**Student:** The simple-man model says that harmonics stop at $I_p+3.17\,U_p$. But it starts the electron at rest at the nucleus. With total energy $-I_p$, how can it be there with zero kinetic energy in a field that adds no potential at the origin?

**Lecturer:** It can't. That start is the assumption to examine. Let me fix conventions. The field is $F\cos\phi$ with $\phi=\omega t$, the $x$ axis points against the field, and the force on the electron is $eF\cos\phi$. Binding is short-range, so outside the origin the laser alone acts. Motion is nonrelativistic and along $x$. With birth at rest at phase $\phi_0$ and position $x_0$,

$$v=\frac{eF}{m\omega}(\sin\phi-\sin\phi_0),$$

$$x=x_0+\frac{eF}{m\omega^2}\left[\cos\phi_0-\cos\phi-(\phi-\phi_0)\sin\phi_0\right].$$

The mean quiver energy is $U_p=e^2F^2/(4m\omega^2)$. A first return to $x=0$ at phase $\phi_r$ brings kinetic energy

$$E=2U_p(\sin\phi_r-\sin\phi_0)^2 .$$

**Student:** So the assumption is $x_0=0$. Where does it bite?

**Lecturer:** In the return condition, which fixes $\phi_r$. Write $\tau=\phi_r-\phi_0$. For $x_0=0$ the condition becomes

$$\tan\phi_0=\frac{1-\cos\tau}{\tau-\sin\tau},\qquad 0<\tau<2\pi .$$

The right side is positive, so these births follow a crest. Maximising $E$ over $\tau$ gives $3.17\,U_p$, at $\phi_0=18.0^\circ$ and $\phi_r=252^\circ$.

**Student:** And a better starting point?

**Lecturer:** Freeze the field at its birth value while the electron tunnels. At the outer edge of the barrier the kinetic energy is zero, so $-eF\cos\phi_0\,x_0=-I_p$, and

$$x_0=\frac{I_p}{eF\cos\phi_0}.$$

In units of $eF/(m\omega^2)$ this is $\kappa/\cos\phi_0$, with $\kappa=I_p/(4U_p)$. The return condition is now

$$\cos\phi_0-\cos\phi_r-(\phi_r-\phi_0)\sin\phi_0+\frac{\kappa}{\cos\phi_0}=0 .$$

**Student:** But then the best birth phase moves too. Don't you have to maximise all over again?

**Lecturer:** Not at first order in $\kappa$. At the old maximum $E$ is stationary in $\phi_0$, so a shift of $\phi_0$ proportional to $\kappa$ changes $E$ at order $\kappa^2$. Hold $\phi_0$ fixed and differentiate the return condition:

$$(\sin\phi_r-\sin\phi_0)\frac{d\phi_r}{d\kappa}=-\frac{1}{\cos\phi_0}.$$

Then

$$\frac{dE}{d\kappa}=4U_p(\sin\phi_r-\sin\phi_0)\cos\phi_r\frac{d\phi_r}{d\kappa}=-4U_p\frac{\cos\phi_r}{\cos\phi_0},$$

and multiplying by $\kappa$ gives

$$\Delta E=-I_p\frac{\cos\phi_r}{\cos\phi_0}=0.324\,I_p .$$

**Student:** $U_p$ has dropped out. That looks suspicious.

**Lecturer:** Read it as work. The electron must cover an extra distance $x_0$ on its way home, while the force has magnitude $eF|\cos\phi_r|$ and points along its motion. Force times distance is $I_p|\cos\phi_r|/\cos\phi_0$, and $F$ cancels. Recombination releases a further $I_p$, so the harmonic cutoff becomes

$$\hbar\Omega_{\max}\simeq 3.17\,U_p+1.32\,I_p .$$

**Student:** Do the photoelectron cutoffs move as well?

**Lecturer:** The direct one doesn't: the drift energy $2U_p\sin^2\phi_0$ contains no $x_0$, so its bound stays $2U_p$. Elastic backscattering reverses $v$ at $\phi_r$ and leaves a drift energy $2U_p(2\sin\phi_r-\sin\phi_0)^2$. Its maximum for $x_0=0$ is $10.0\,U_p$, and the same differentiation, at that orbit's own phases, adds

$$-2I_p\,\frac{\cos\phi_r}{\cos\phi_0}\,\frac{2\sin\phi_r-\sin\phi_0}{\sin\phi_r-\sin\phi_0}=0.538\,I_p .$$

**Student:** Now put in an alkali vapour at 3600 nm.

**Lecturer:** Take a model alkali atom with an assumed $I_p$ of 4.5 eV, in linearly polarised light of 2 × 10¹² W/cm². The results belong to this model, not to K or Na specifically. Here $U_p$ is 2.42 eV. The simple-man harmonic cutoff is 12.2 eV. The correction adds 1.46 eV, or 4.23 photon energies, and gives 13.6 eV. The backscattering cutoff rises by 2.42 eV from 24.2 eV.

**Student:** Yet $\kappa$ is 0.465 here. Why trust the first order?

**Lecturer:** Check it against the untruncated condition. Dividing that by $\cos\phi_0$ gives a quadratic in $T=\tan\phi_0$:

$$\kappa T^2-(\tau-\sin\tau)T+1-\cos\tau+\kappa=0 .$$

Its smaller root goes over into the simple-man orbit as $\kappa\to0$. On that root, the maximum of $E$ within $\pi<\tau<3\pi/2$ lies 1.69 eV above the simple-man value. The first-order shift is therefore too small by 0.236 eV, within the same frozen-barrier, short-range model.

The binding energy $I_p$ is varied in the plot of the cutoff shift, measured from the simple-man value, with the wavelength held at 3600 nm and the intensity at 2 × 10¹² W/cm². The first-order result is a straight line; the untruncated one leaves it slowly and bends upward, so the gap widens as $I_p$ grows.

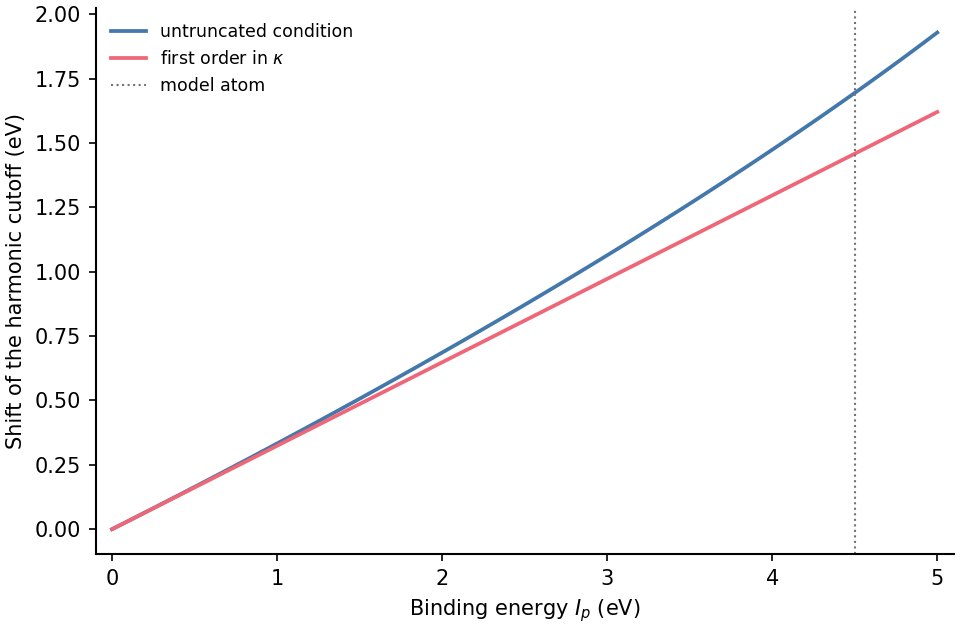

